\section*{Why is the filling time of a pore $2\eta h^2/(\gamma r\cos\theta)$ and not twice that?}

I want to stuff the pores of a porous organosilicate film, 500 nm thick, with a melt of a poly(propylene glycol) oligomer. I treat the pores as straight cylinders of radius $r$ and length $h$ that run from the upper face of the film to its bottom. The melt has viscosity $\eta$ and surface tension $\gamma$, and it meets the pore wall at a contact angle $\theta<90^\circ$.

For a pore that has just been filled, I balance capillary suction against viscous drag and get the speed $\gamma r\cos\theta/(4\eta h)$. Dividing $h$ by this speed gives $4\eta h^2/(\gamma r\cos\theta)$. My notes have $2\eta h^2/(\gamma r\cos\theta)$. Which is right, and what must I assume about inertia and about gas in the pores?

\section*{Answer}

Your notes are right. The speed you computed is the speed at the end of the filling. The meniscus moves faster before that, because a shorter column of melt has less wall to rub against. Integrating over the whole motion gives half of your estimate. The derivation below starts from the premises, and the questions of inertia and gas are then treated separately.

\subsection*{Premises and conventions}

Let $z(t)$ be the length of the melt column in the pore, measured from the pore mouth, with $z=0$ at $t=0$. Let $s$ be the distance from the pore axis and $v(s,t)$ the speed of the melt along the axis, positive into the film. The contact angle $\theta$ is measured through the melt. A dot denotes a time derivative.

\begin{enumerate}
\item The pore is a circular cylinder of constant radius $r$. Its wall is rigid, smooth and uniform. Pores do not exchange melt with one another.
\item The melt is an incompressible Newtonian liquid with constant $\eta$, and it does not slip at the wall. It stays continuous under the pressures that occur, including negative absolute pressures.
\item A layer of melt covers the pore mouth during the whole filling. Its free surface is flat, and viscous losses outside the pore are left out.
\item The gas pressure ahead of the meniscus equals the gas pressure $p_g$ above the melt layer at all times. Viscous drag in the gas is left out. For a pore closed at the bottom, evacuating the pores before the melt is applied, and keeping the vacuum during filling, realises this premise with $p_g=0$.
\item Inertia and weight of the melt are left out.
\item The meniscus keeps its equilibrium shape and a constant $\theta$ while it moves. Its height is left out in comparison with $z$, so that it has one position, and the flow is parallel to the axis along the entire column.
\end{enumerate}

\subsection*{Step 1: the pressure that pulls the melt in}

Imagine the meniscus at rest and displace it by a small $dz$ into the pore. Its shape is unchanged, so the area between melt and gas in the pore is unchanged too. A strip of wall of area $2\pi r\,dz$ passes from contact with gas to contact with melt. With the wall's surface energies $\gamma_{sg}$ and $\gamma_{sl}$ per area, the surface energy changes by
\begin{equation}
dE=2\pi r\,(\gamma_{sl}-\gamma_{sg})\,dz=-2\pi r\,\gamma\cos\theta\,dz .
\label{energy}
\end{equation}
The second form uses Young's equation, $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$, which holds for an equilibrium contact line on a wall as described in premise 1.

Let $p_l$ be the pressure in the melt just behind the meniscus. During the displacement the melt does the work $p_l\,\pi r^2dz$ on the meniscus, and the gas does the work $-p_g\,\pi r^2dz$. At equilibrium their sum equals $dE$:
\begin{equation}
(p_l-p_g)\,\pi r^2\,dz=-2\pi r\,\gamma\cos\theta\,dz .
\end{equation}
The melt pressure behind the meniscus is therefore lower than the gas pressure by
\begin{equation}
P_c=p_g-p_l=\frac{2\gamma\cos\theta}{r}.
\label{pc}
\end{equation}

The Young--Laplace law gives the same value. A spherical cap that meets a cylinder of radius $r$ at the angle $\theta$ has the radius of curvature $r/\cos\theta$, and the pressure step across it is $2\gamma$ divided by that radius.

By premise 3 the pressure at the pore mouth is $p_g$, since the free surface is flat and weight is left out. By premise 4 the gas ahead of the meniscus has this same pressure. The pressure drop along the melt column is thus $P_c$, whatever the length of the column.

\subsection*{Step 2: the velocity profile}

In an incompressible parallel flow the speed $v$ cannot vary along the axis, because melt would otherwise pile up or thin out somewhere. It depends on $s$ and on time alone.

Take a cylinder of melt with radius $s<r$, coaxial with the pore and reaching from the mouth to the meniscus. Two forces act on it along the axis:
\begin{itemize}
\item the pressure difference between its ends, which pushes it inward with the force $\pi s^2P_c$;
\item the shear stress $\eta\,\partial v/\partial s$ on its side, of area $2\pi sz$. Since $v$ falls towards the wall, $\partial v/\partial s$ is negative and this force points backward.
\end{itemize}
Without inertia the two add up to zero:
\begin{equation}
\pi s^2P_c+2\pi s z\,\eta\,\frac{\partial v}{\partial s}=0
\quad\Longrightarrow\quad
\frac{\partial v}{\partial s}=-\frac{P_c\,s}{2\eta z}.
\label{shear}
\end{equation}
Integrating from $s$ to the wall, where $v(r)=0$, gives
\begin{equation}
v(s)=\int_s^r\frac{P_c\,s'}{2\eta z}\,ds'=\frac{P_c}{4\eta z}\,(r^2-s^2).
\label{profile}
\end{equation}

\subsection*{Step 3: the flow rate}

The volume entering per time is the integral of $v$ over the cross-section:
\begin{equation}
Q=\int_0^r v(s)\,2\pi s\,ds
=\frac{\pi P_c}{2\eta z}\left(\frac{r^4}{2}-\frac{r^4}{4}\right)
=\frac{\pi r^4P_c}{8\eta z}.
\label{flow}
\end{equation}
This is the Hagen--Poiseuille law for a tube whose length is the filled length $z$.

\subsection*{Step 4: the motion of the meniscus}

Melt that enters the pore lengthens the column, so $\pi r^2\dot z=Q$. With equations \eqref{flow} and \eqref{pc},
\begin{equation}
\dot z=\frac{r^2P_c}{8\eta z}=\frac{\gamma r\cos\theta}{4\eta z}.
\label{speed}
\end{equation}
At $z=h$ this is the speed in your question. At a smaller $z$ it is larger by the factor $h/z$.

\subsection*{Step 5: the filling time}

Equation \eqref{speed} separates. To avoid dividing by zero at the mouth, start at a small length $z_0>0$ and integrate up to $h$:
\begin{equation}
t(z_0\to h)=\int_{z_0}^{h}\frac{4\eta z}{\gamma r\cos\theta}\,dz
=\frac{2\eta\,(h^2-z_0^2)}{\gamma r\cos\theta}.
\end{equation}
This has a finite limit for $z_0\to0$, although the speed in equation \eqref{speed} diverges there. The filling time is
\begin{equation}
\boxed{\,t_h=\frac{2\eta h^2}{\gamma r\cos\theta}\,}
\label{result}
\end{equation}
and the position of the meniscus at earlier times is
\begin{equation}
z(t)=\sqrt{\frac{\gamma r\cos\theta}{2\eta}\,t}\,,\qquad 0\le t\le t_h .
\label{washburn}
\end{equation}
Equation \eqref{washburn} is the Lucas--Washburn law.

The factor of two in your question can now be read off. The mean speed over the whole filling is $h/t_h=\gamma r\cos\theta/(2\eta h)$, which is twice the final speed. Equation \eqref{washburn} also shows that half the depth is reached after a quarter of $t_h$. The lower half of the film takes the remaining three quarters.

\subsection*{A check by energy}

The surface energy released must equal the heat produced by viscosity, since kinetic energy and weight are left out. Viscous heating per volume is $\eta(\partial v/\partial s)^2$. Equation \eqref{profile} together with $\dot z=r^2P_c/(8\eta z)$ gives $\partial v/\partial s=-4\dot z s/r^2$, so the heating power in the column is
\begin{equation}
\int_0^r\eta\,\frac{16\,\dot z^2s^2}{r^4}\,2\pi s z\,ds=8\pi\eta z\dot z^2 .
\label{heat}
\end{equation}
By equation \eqref{speed}, $4\eta z\dot z=\gamma r\cos\theta$. The power is then $2\pi r\gamma\cos\theta\,\dot z$, and over the filling it adds up to
\begin{equation}
\int_0^{t_h}8\pi\eta z\dot z^2\,dt=2\pi r h\,\gamma\cos\theta .
\end{equation}
This is the energy that equation \eqref{energy} releases when the whole wall of the pore is wetted. The viscosity has dropped out: it sets how long the filling takes, and not how much heat is produced.

\subsection*{What the result says about the film}

The time does not depend on the number of pores per area, because each pore fills by itself from the layer above. The supply does depend on it. If the pores take up a fraction $\phi$ of the film's volume, filling them uses a layer of melt of thickness $\phi h$. Premise 3 therefore needs a layer thicker than that.

A narrower pore fills more slowly, in spite of its stronger suction. The suction $P_c$ grows as $1/r$, while the speed produced by a given pressure drop falls as $r^2$. The product of the two is proportional to $r$. In a film with pores of several radii and equal $h$, the narrowest pores finish last, and equation \eqref{result} with their radius gives the time for the whole film.

\subsection*{What inertia changes}

A simple model that includes inertia removes the diverging initial speed of equation \eqref{speed}. Let $\varrho$ be the density of the melt. The melt in the pore has the momentum $\varrho\pi r^2z\dot z$. It is driven by the force $\pi r^2P_c$ and held back by wall drag. By the profile above, the drag is $2\pi rz\,\eta\cdot4\dot z/r=8\pi\eta z\dot z$.

The additional premises are that this drag law also holds while the melt accelerates, and that melt outside the pore carries no axial momentum, so that the net force accounts for the entire growth of momentum in the pore. Dividing by $\pi r^2$ gives
\begin{equation}
\varrho\,\frac{d}{dt}(z\dot z)=P_c-\frac{8\eta}{r^2}\,z\dot z .
\label{bosanquet}
\end{equation}
With $u=z^2$ one has $z\dot z=\dot u/2$, and the equation becomes linear:
\begin{equation}
\ddot u+\frac{\dot u}{\tau}=\frac{K}{\tau},\qquad
\tau=\frac{\varrho r^2}{8\eta},\qquad
K=\frac{\gamma r\cos\theta}{2\eta}.
\end{equation}
At $t=0$ the length is zero and the speed is finite, hence $u=0$ and $\dot u=2z\dot z=0$. The solution is
\begin{equation}
z^2=u=K\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{inertia}
\end{equation}
For short times this is $z^2\approx Kt^2/(2\tau)$, so the meniscus starts with the finite speed $\sqrt{K/(2\tau)}=\sqrt{P_c/\varrho}$.

Let $t^*$ be the filling time in this model. Setting $z=h$ and using $h^2/K=t_h$ gives
\begin{equation}
t^*=t_h+\tau\left(1-e^{-t^*/\tau}\right),
\qquad\text{so}\qquad t_h<t^*<t_h+\tau .
\label{bound}
\end{equation}
Inertia delays the filling by less than $\tau$. The condition for leaving it out is $\tau\ll t_h$.

\subsection*{What weight changes}

The film lies with its pore mouths upward under a melt layer of initial thickness $H$. Weight then adds a pressure that is never negative and never exceeds $D=\varrho g(H+h)$, where $g$ is the acceleration of gravity. The driving pressure stays between $P_c$ and $P_c+D$. Since the time in Step 5 is inversely proportional to a constant driving pressure, the filling time without inertia lies between
\begin{equation}
\frac{t_h}{1+D/P_c}\quad\text{and}\quad t_h .
\label{weight}
\end{equation}

\subsection*{What trapped gas changes}

Suppose instead that the pore is closed at the bottom and holds gas at the pressure $p_0$ when the melt covers it, with $p_0$ also acting on the melt layer. Let the gas be ideal, stay at constant temperature, and neither dissolve nor escape. When the column has the length $z$, the gas is squeezed into the length $h-z$, and its pressure is $p_0h/(h-z)$. It opposes the melt with the excess
\begin{equation}
\frac{p_0h}{h-z}-p_0=\frac{p_0z}{h-z}.
\end{equation}
The driving pressure is now $P_c-p_0z/(h-z)$. It is positive for small $z$, falls as $z$ grows, and vanishes at
\begin{equation}
z_s=\frac{P_c}{P_c+p_0}\,h<h .
\label{stall}
\end{equation}
The meniscus cannot pass $z_s$, and a time for complete filling does not exist. For $p_0\to0$ the limit $z_s$ tends to $h$. Premise 4 therefore decides whether such a pore can be filled completely, whereas inertia shifts the time by less than $\tau$.

\subsection*{Numbers for the 500 nm film}

The following values define a model of your film and melt. All of them are assumed except the film thickness and $g$, so the resulting time belongs to the model.

\begin{itemize}
\item pore length $h=$ 500 nm, equal to the film thickness
\item assumed pore radius $r=$ 1.5 nm
\item assumed melt viscosity $\eta=$ 0.05 Pa\,s
\item assumed surface tension $\gamma=$ 0.03 N/m
\item assumed wetting with $\cos\theta=$ 0.9
\item assumed melt density $\varrho=$ 1000 kg/m$^3$
\item assumed pore fraction $\phi=$ 0.3 and assumed melt layer $H=$ 1000 nm
\item acceleration of gravity $g=$ 9.81 m/s$^2$
\end{itemize}

The pores are evacuated before the melt is applied, and the vacuum is kept. Filling them uses up a melt layer of 150 nm, which is less than $H$, so the supply lasts.

Equation \eqref{pc} gives the suction $P_c=$ 36 MPa. Equation \eqref{result} then gives
\begin{equation}
t_h=\frac{2\eta h^2}{\gamma r\cos\theta}=\text{0.617 ms}.
\end{equation}
Half the depth is reached after 0.154 ms. Your estimate from the final speed would have been 1.23 ms.

Time $t$ is varied in the figure, which compares the column length $z$ from equation \eqref{washburn} with that of a column moving at the final speed throughout, for fixed $h=$ 500 nm, $r=$ 1.5 nm, $\eta=$ 0.05 Pa\,s, $\gamma=$ 0.03 N/m and $\cos\theta=$ 0.9. The Lucas--Washburn curve rises steeply at first and then flattens, and it reaches the bottom of the pore at $t_h$, when the column at constant speed is only halfway down. Each curve stays at $z=h$ once the pore is full.

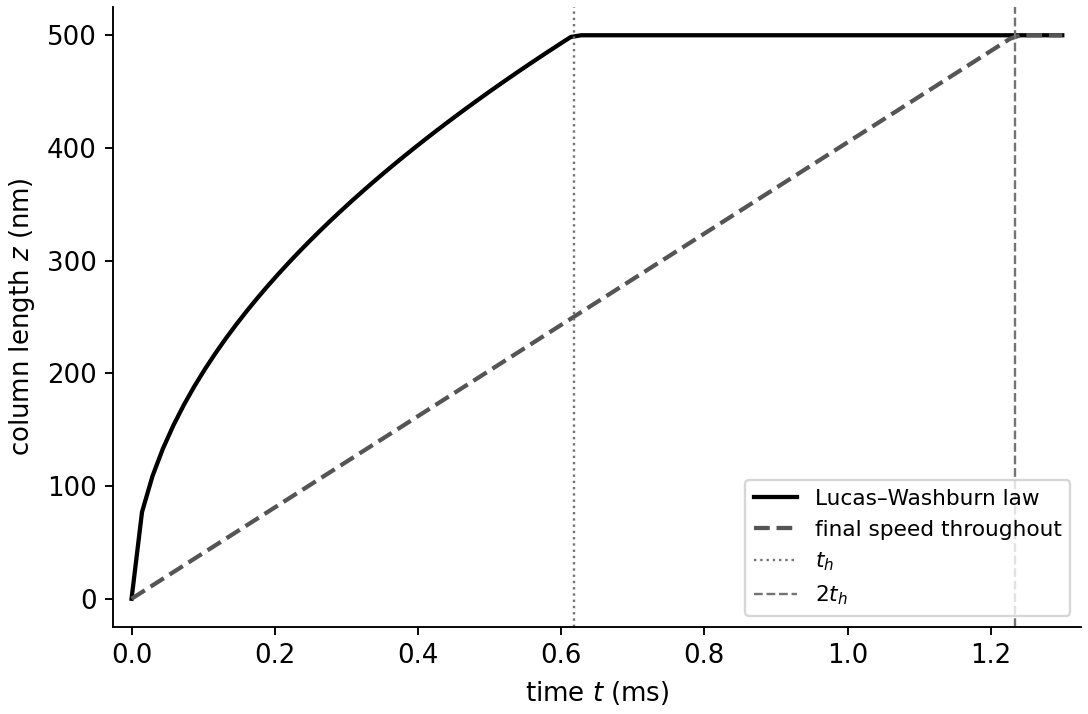

The bound \eqref{bound} limits the delay by inertia to $\tau=$ 5.62 fs. The pressure added by weight is at most $D=$ 0.0147 Pa, to be compared with the suction $P_c$ in the bound \eqref{weight}. If the same pores were closed at the bottom and held gas at an assumed $p_0=$ 100 kPa, equation \eqref{stall} would stop the meniscus 1.39 nm above the bottom. With the pores evacuated, the model film is filled after 0.617 ms.